Dear colleague,

The initial slope of a decay curve of atoms in the ${}^3P_0$ state fixes a two-body loss coefficient, and at low collision energy that coefficient fixes the imaginary part of the scattering length. I set out the conversion as a worked problem for two model gases with the masses of strontium and ytterbium. The reading is made up and the scattering parameters are assumed, so the numbers belong to the models.

\section*{The problem}

Treat the atoms of each gas as identical spinless bosons, all in the same ${}^3P_0$ state. A colliding pair either scatters elastically or leaves the entrance channel ${}^3P_0+{}^3P_0$, in which case both atoms escape from the trap. There is no other loss, and the gas is dilute enough for collisions to be independent binary events.

At time $t=0$ each cloud holds $N_0=50000$ atoms in a Boltzmann distribution at $T=1.0\ \mu\mathrm{K}$, in an isotropic harmonic trap with $\omega/2\pi=100\ \mathrm{Hz}$. Write the scattering length as $a=\alpha-i\beta$, and for the numerical parts assume an interaction of zero range. The remaining data are these.

\begin{itemize}
\item Strontium model: the mass is $m=87.9\ \mathrm{amu}$, for ${}^{88}$Sr, and the assumed real part is $\alpha=5\ \mathrm{nm}$. Your reading of the initial fractional loss rate is $\Gamma_0=-\dot N(0)/N_0=5\ \mathrm{s^{-1}}$.
\item Ytterbium model: the mass is $m=173.9\ \mathrm{amu}$, for ${}^{174}$Yb, and the assumed parts are $\alpha=6\ \mathrm{nm}$ and $\beta=4\ \mathrm{nm}$.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the elastic and inelastic cross sections and the loss coefficient $K$ in terms of $a$. Find their threshold limits and an upper bound on $K$.
\item[(b)] Relate $\Gamma_0$ to the thermal average of $K$.
\item[(c)] Find $\beta$ for the strontium model, taking the solution for which $\beta$ is small compared with the inverse thermal wave number. Compare the two cross sections at the collision energy $k_BT$.
\item[(d)] Predict $\Gamma_0$ for the ytterbium model, and follow its loss coefficient as the temperature changes.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Cross sections, threshold law and bound}

The relative motion has reduced mass $\mu$, energy $E=\hbar^2k^2/2\mu$ and speed $v=\hbar k/\mu$, with the time dependence $e^{-iEt/\hbar}$. I take the interaction to be isotropic, to vanish beyond a radius $R$ and to act on the $s$ wave alone.

Normalise the incident wave to unit mean density in the relative coordinate. For distinguishable atoms it is $e^{ikz}$, whose angular average is $\sin(kr)/kr$. For identical bosons it is $(e^{ikz}+e^{-ikz})/\sqrt2$, whose angular average is $\sqrt2$ times as large. Both cases are covered by a factor $\sqrt g$, with $g=2$ for identical bosons and $g=1$ for distinguishable atoms. Identical fermions in one internal state are excluded, since their antisymmetric wave has no $s$ part.

The collision multiplies the outgoing spherical wave by a number $S$, so that for $r>R$ the $s$ wave is
\begin{equation}
\psi_0=\sqrt g\,\frac{Se^{ikr}-e^{-ikr}}{2ikr}.
\label{eq:wave}
\end{equation}
Define each cross section as a probability flux through a full sphere divided by $v$; one pair in a volume $\Omega$ then undergoes events at the rate $v\sigma/\Omega$. The incoming part of Eq.~\eqref{eq:wave} carries the flux $4\pi r^2v\,g/(2kr)^2=g\pi v/k^2$, and the outgoing part carries $|S|^2$ times that. The difference is lost from the entrance channel. The elastically scattered wave is what remains after subtracting the free wave, for which $S=1$, and has $S-1$ in place of $S$. Hence
\begin{equation}
\sigma_{\rm el}=\frac{g\pi}{k^2}\,|1-S|^2,\qquad
\sigma_{\rm in}=\frac{g\pi}{k^2}\,\bigl(1-|S|^2\bigr).
\label{eq:sigmaS}
\end{equation}

To introduce the scattering length, write the radial function $u\propto r\psi_0$ outside $R$ as
\begin{equation}
u=\frac{\sin kr}{k}-a(k)\cos kr
=\frac{[1-ika(k)]e^{ikr}-[1+ika(k)]e^{-ikr}}{2ik},
\label{eq:u}
\end{equation}
with $a(k)=\alpha(k)-i\beta(k)$. Comparison with Eq.~\eqref{eq:wave} gives
\begin{equation}
S=\frac{1-ika(k)}{1+ika(k)}.
\label{eq:S}
\end{equation}
The radial current of Eq.~\eqref{eq:u} is $(\hbar/\mu)\,\mathrm{Im}(u^*u')=-\hbar\beta(k)/\mu$. Absorption means an inward current, so it corresponds to $\beta(k)>0$ in this sign convention.

Everything inside $R$, including the coupling to the exit channels, enters through the logarithmic derivative $L=u'/u$ at $r=R$. I assume that $\mathrm{Im}\,L<0$, which makes the current inward, and that $L$ tends to a finite $L_0$ with $\mathrm{Im}\,L_0<0$ as $k\to0$. Matching Eq.~\eqref{eq:u} to $L$ gives
\begin{equation}
a(k)=\frac{(L/k)\sin kR-\cos kR}{L\cos kR+k\sin kR}
\;\longrightarrow\; a=R-\frac{1}{L_0}\qquad(k\to0).
\label{eq:match}
\end{equation}
The limit is the complex scattering length, and its part $\beta=-\mathrm{Im}\,L_0/|L_0|^2$ is positive. The zero-range model is the case $R\to0$ with $L=L_0$ at all energies, for which Eq.~\eqref{eq:match} gives $a(k)=a$ at every $k$.

Since $1\pm ika(k)=1\pm k\beta(k)\pm ik\alpha(k)$, Eq.~\eqref{eq:S} yields
\begin{equation}
|1-S|^2=\frac{4k^2|a(k)|^2}{D},\qquad
1-|S|^2=\frac{4k\beta(k)}{D},
\end{equation}
where
\begin{equation}
D=|1+ika(k)|^2=1+2k\beta(k)+k^2|a(k)|^2.
\label{eq:D}
\end{equation}
Insert these in Eq.~\eqref{eq:sigmaS} and define the loss coefficient as $K=v\sigma_{\rm in}$:
\begin{equation}
\sigma_{\rm el}=\frac{4\pi g|a(k)|^2}{D},\qquad
\sigma_{\rm in}=\frac{4\pi g\beta(k)}{kD},\qquad
K(k)=\frac{4\pi g\hbar\beta(k)}{\mu D}.
\label{eq:full}
\end{equation}
As $k\to0$, $a(k)$ tends to $a$ and $D$ tends to 1, which leaves the threshold laws
\begin{equation}
\sigma_{\rm el}\to4\pi g|a|^2,\qquad
\sigma_{\rm in}\simeq\frac{4\pi g\beta}{k},\qquad
K\to K_0=\frac{4\pi g\hbar\beta}{\mu}.
\label{eq:threshold}
\end{equation}
The inelastic cross section grows as $1/v$, so the coefficient $K_0$ is independent of energy. Its unit is that of $\hbar/\mu$, $\mathrm{m^2\,s^{-1}}$, times a length, which makes a volume per time.

The bound follows from $|S|^2\ge0$ in Eq.~\eqref{eq:sigmaS}:
\begin{equation}
K(k)\le K_{\max}(k)=\frac{g\pi\hbar}{\mu k}.
\label{eq:bound}
\end{equation}
Equality requires $S=0$, that is $\alpha(k)=0$ and $k\beta(k)=1$. The constant $K_0$ would exceed $K_{\max}$ for $k\beta>1/4$. The full $K(k)$ stays within the bound because of its denominator, for which $D-4k\beta(k)=[1-k\beta(k)]^2+k^2\alpha(k)^2\ge0$.

\subsection*{(b) From the pair to the cloud}

From here on $a(k)=a$, $g=2$ and $\mu=m/2$. In a Boltzmann gas the relative velocity has a Maxwell distribution with mass $\mu$, the same at every point of the trap. With $x=k/k_T$, thermal averages are
\begin{equation}
\langle f\rangle=\frac{4}{\sqrt\pi}\int_0^\infty f\,x^2e^{-x^2}\,dx,\qquad
k_T=\frac{\sqrt{2\mu k_BT}}{\hbar}.
\end{equation}
The moments we need are $\langle k\rangle=2k_T/\sqrt\pi$, $\langle k^2\rangle=3k_T^2/2$ and $\langle1/k\rangle=2/(\sqrt\pi\,k_T)$. Averaging Eq.~\eqref{eq:full} gives
\begin{equation}
\langle K\rangle=K_0F,\qquad
F=\frac{4}{\sqrt\pi}\int_0^\infty
\frac{x^2e^{-x^2}\,dx}{1+2k_T\beta x+k_T^2|a|^2x^2}.
\label{eq:F}
\end{equation}
Because $D>1$ and $1/D$ is a convex function of $D$, Jensen's inequality brackets the thermal factor:
\begin{equation}
\frac{1}{1+\epsilon}\le F<1,\qquad
\epsilon=\langle D\rangle-1=\frac{4k_T\beta}{\sqrt\pi}+\frac32k_T^2|a|^2.
\label{eq:bracket}
\end{equation}
Thus $\epsilon\ll1$ is a sufficient condition for using the threshold law in a thermal gas. The expansion $1/D=1-2k\beta+O(k^2)$ gives $F=1-4k_T\beta/\sqrt\pi+O(k_T^2)$, so the first departure from $K_0$ grows as $\sqrt T$ and does not contain $\alpha$. The average of Eq.~\eqref{eq:bound} is
\begin{equation}
\langle K\rangle\le\langle K_{\max}\rangle=\frac{2g\sqrt\pi\,\hbar}{\mu k_T}.
\label{eq:boundT}
\end{equation}

A small volume $\Omega$ at density $n$ contains on average $(n\Omega)^2/2$ pairs. Each pair is lost at the rate $\langle K\rangle/\Omega$, and each event removes two atoms. The two factors of 2 cancel, and collisions remove $\langle K\rangle n^2$ atoms per unit volume and time. In this convention the threshold coefficient of our bosons is $K_0=8\pi\hbar\beta/\mu=16\pi\hbar\beta/m$.

The initial density in the harmonic trap is
\begin{equation}
n(r)=\frac{N_0}{(2\pi w^2)^{3/2}}\,e^{-r^2/2w^2},\qquad
w=\sqrt{\frac{k_BT}{m\omega^2}},
\end{equation}
where $r$ now measures the distance from the trap centre. The Gaussian integral gives $\int n^2\,d^3r=N_0^2/V$ with $V=(4\pi w^2)^{3/2}$, and therefore
\begin{equation}
\Gamma_0=\frac{N_0\langle K\rangle}{V}.
\label{eq:slope}
\end{equation}
This relation uses the distribution at $t=0$ and needs no premise about the later temperature. With $\lambda=(2\pi\hbar^2/mk_BT)^{1/2}$, the peak phase-space density of either cloud is $n(0)\lambda^3=N_0(\hbar\omega/k_BT)^3=0.0055$. It is far below 1, consistent with the Boltzmann premise.

\subsection*{(c) The strontium model}

The reduced mass is $\mu=7.30 \times 10^{-26}\ \mathrm{kg}$, so that $\hbar/\mu=1.45 \times 10^{-9}\ \mathrm{m^2\,s^{-1}}$ and $k_T=0.0135\ \mathrm{nm^{-1}}$. The cloud has the width $w=1.55 \times 10^{-5}\ \mathrm{m}$ and the effective volume $V=1.65 \times 10^{-7}\ \mathrm{cm^3}$. Equation~\eqref{eq:slope} turns your reading into
\begin{equation}
\langle K\rangle=\frac{\Gamma_0V}{N_0}
=\frac{(5\ \mathrm{s^{-1}})(1.65 \times 10^{-7}\ \mathrm{cm^3})}{50000}
=1.65 \times 10^{-11}\ \mathrm{cm^3\,s^{-1}}.
\end{equation}
The bound of Eq.~\eqref{eq:boundT} is $7.61 \times 10^{-10}\ \mathrm{cm^3\,s^{-1}}$. The reading amounts to $2.2$ percent of it and is therefore compatible with $s$-wave loss.

Setting $F=1$ gives the threshold estimate
\begin{equation}
\beta_0=\frac{\langle K\rangle}{8\pi\hbar/\mu}
=\frac{1.65 \times 10^{-17}\ \mathrm{m^3\,s^{-1}}}{8\pi\,(1.45 \times 10^{-9}\ \mathrm{m^2\,s^{-1}})}
=0.4549\ \mathrm{nm}.
\end{equation}
With the thermal factor kept, $\beta$ solves $\beta F(\beta)=\beta_0$. Iterate $\beta_{j+1}=\beta_0/F(\beta_j)$, evaluating Eq.~\eqref{eq:F} numerically with the assumed $\alpha$. The first two steps give $\beta_1=0.4643\ \mathrm{nm}$ and $\beta_2=0.4644\ \mathrm{nm}$, and the converged result is
\begin{equation}
\beta=0.464\ \mathrm{nm},\qquad
K_0=1.69 \times 10^{-11}\ \mathrm{cm^3\,s^{-1}}.
\end{equation}
Here $k_T\beta=0.0063$, so this is the solution that the problem asks for. The thermal factor is $F=0.9796$, which respects the lower limit $1/(1+\epsilon)=0.9795$ of Eq.~\eqref{eq:bracket}. The correction raises $\beta$ by $2.1$ percent above $\beta_0$. Repeating the iteration with twice the assumed $\alpha$ raises $\beta$ by a further $2.0$ percent, so the inferred loss parameter depends weakly on that assumption.

At $E=k_BT$ the wave number is $k_T$ and the relative speed is $v=1.95\ \mathrm{cm\,s^{-1}}$. With $|a|^2=25.2\ \mathrm{nm^2}$, the threshold laws give
\begin{equation}
\begin{aligned}
\sigma_{\rm el}&\simeq8\pi|a|^2=6.34 \times 10^{-12}\ \mathrm{cm^2},\\
\sigma_{\rm in}&\simeq\frac{8\pi\beta}{k_T}=8.67 \times 10^{-12}\ \mathrm{cm^2}.
\end{aligned}
\end{equation}
The full values of Eq.~\eqref{eq:full} are these divided by $D=1.017$. That denominator cancels in the ratio
\begin{equation}
\frac{\sigma_{\rm el}}{\sigma_{\rm in}}=\frac{k|a|^2}{\beta},
\end{equation}
which equals $0.731$ at $k_T$: at this energy a pair is more likely to be lost than to scatter elastically. The two cross sections are equal at $k_c=\beta/|a|^2$, corresponding to $E/k_B=\hbar^2k_c^2/(2\mu k_B)=1.87\ \mu\mathrm{K}$, and loss is the larger at all lower energies.

\subsection*{(d) The ytterbium model}

Now $\hbar/\mu=7.30 \times 10^{-10}\ \mathrm{m^2\,s^{-1}}$, and the assumed $\beta$ gives
\begin{equation}
K_0=8\pi\,(7.30 \times 10^{-6}\ \mathrm{cm^2\,s^{-1}})(4.00 \times 10^{-7}\ \mathrm{cm})
=7.34 \times 10^{-11}\ \mathrm{cm^3\,s^{-1}}.
\end{equation}
At the temperature of the problem $k_T=0.0189\ \mathrm{nm^{-1}}$ and $\epsilon=0.199$. The integral in Eq.~\eqref{eq:F} is $F=0.839$, against the lower limit $0.834$. The effective volume is $V=5.94 \times 10^{-8}\ \mathrm{cm^3}$, so the predicted initial rate is
\begin{equation}
\Gamma_0=\frac{N_0K_0F}{V}
=\frac{50000\,(6.16 \times 10^{-11}\ \mathrm{cm^3\,s^{-1}})}{5.94 \times 10^{-8}\ \mathrm{cm^3}}
=51.9\ \mathrm{s^{-1}}.
\end{equation}
If you converted this slope with the threshold law alone, you would obtain $F\beta=3.36\ \mathrm{nm}$, which is $16$ percent below the model's $\beta$.

The table gives Eqs.~\eqref{eq:F} and \eqref{eq:boundT} for the same $a$ at five temperatures, with the gas taken dilute enough to obey Boltzmann statistics at each.

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ ($\mu$K) & $F$ & $\langle K\rangle$ ($\mathrm{cm^3\,s^{-1}}$) & $\langle K_{\max}\rangle$ ($\mathrm{cm^3\,s^{-1}}$)\\
\hline
$0.01$ & $0.983$ & $7.22 \times 10^{-11}$ & $2.73 \times 10^{-9}$\\
$0.1$ & $0.947$ & $6.95 \times 10^{-11}$ & $8.65 \times 10^{-10}$\\
$1$ & $0.839$ & $6.16 \times 10^{-11}$ & $2.73 \times 10^{-10}$\\
$10$ & $0.581$ & $4.26 \times 10^{-11}$ & $8.65 \times 10^{-11}$\\
$30$ & $0.412$ & $3.02 \times 10^{-11}$ & $4.99 \times 10^{-11}$\\
\hline
\end{tabular}
\end{center}

On cooling, $\langle K\rangle$ rises towards the constant $K_0$, while the bound grows as $T^{-1/2}$. On heating, the bound falls to $K_0$ at $k_T=1/(2\sqrt\pi\,\beta)$, that is at
\begin{equation}
T_*=\frac{\hbar^2}{8\pi\mu k_B\beta^2}=13.9\ \mu\mathrm{K}.
\end{equation}
The last row lies above $T_*$. There the threshold value $K_0$ would demand more loss than the incoming $s$-wave flux can supply, whereas the average of the full coefficient is $61$ percent of the bound.

The plot below shows $\langle K\rangle$ against temperature for the ytterbium model, with $\alpha=6\ \mathrm{nm}$ and $\beta=4\ \mathrm{nm}$ held fixed, together with the bound of Eq.~\eqref{eq:boundT} and the lower limit $K_0/(1+\epsilon)$ from Eq.~\eqref{eq:bracket}. At the lowest temperatures the full average lies close to $K_0$ and is barely distinguishable from its lower limit. It bends away from $K_0$ well before the bound crosses that value at $T_*$, and it stays below both throughout.

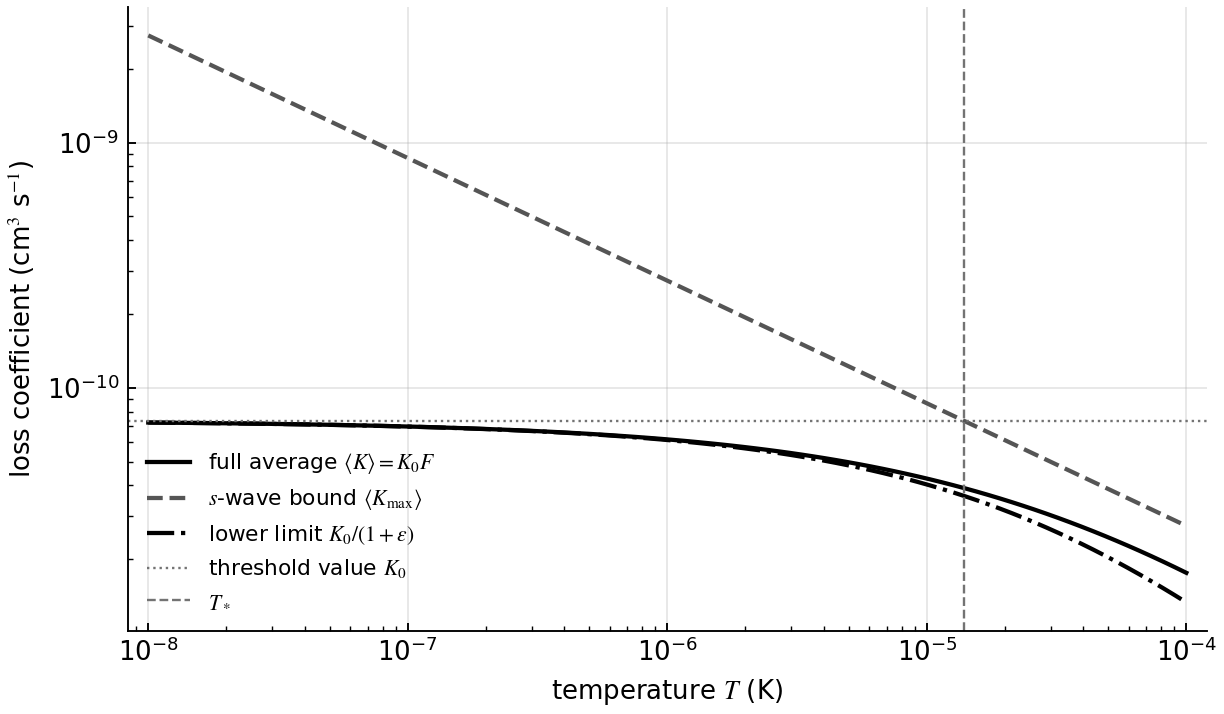

With best regards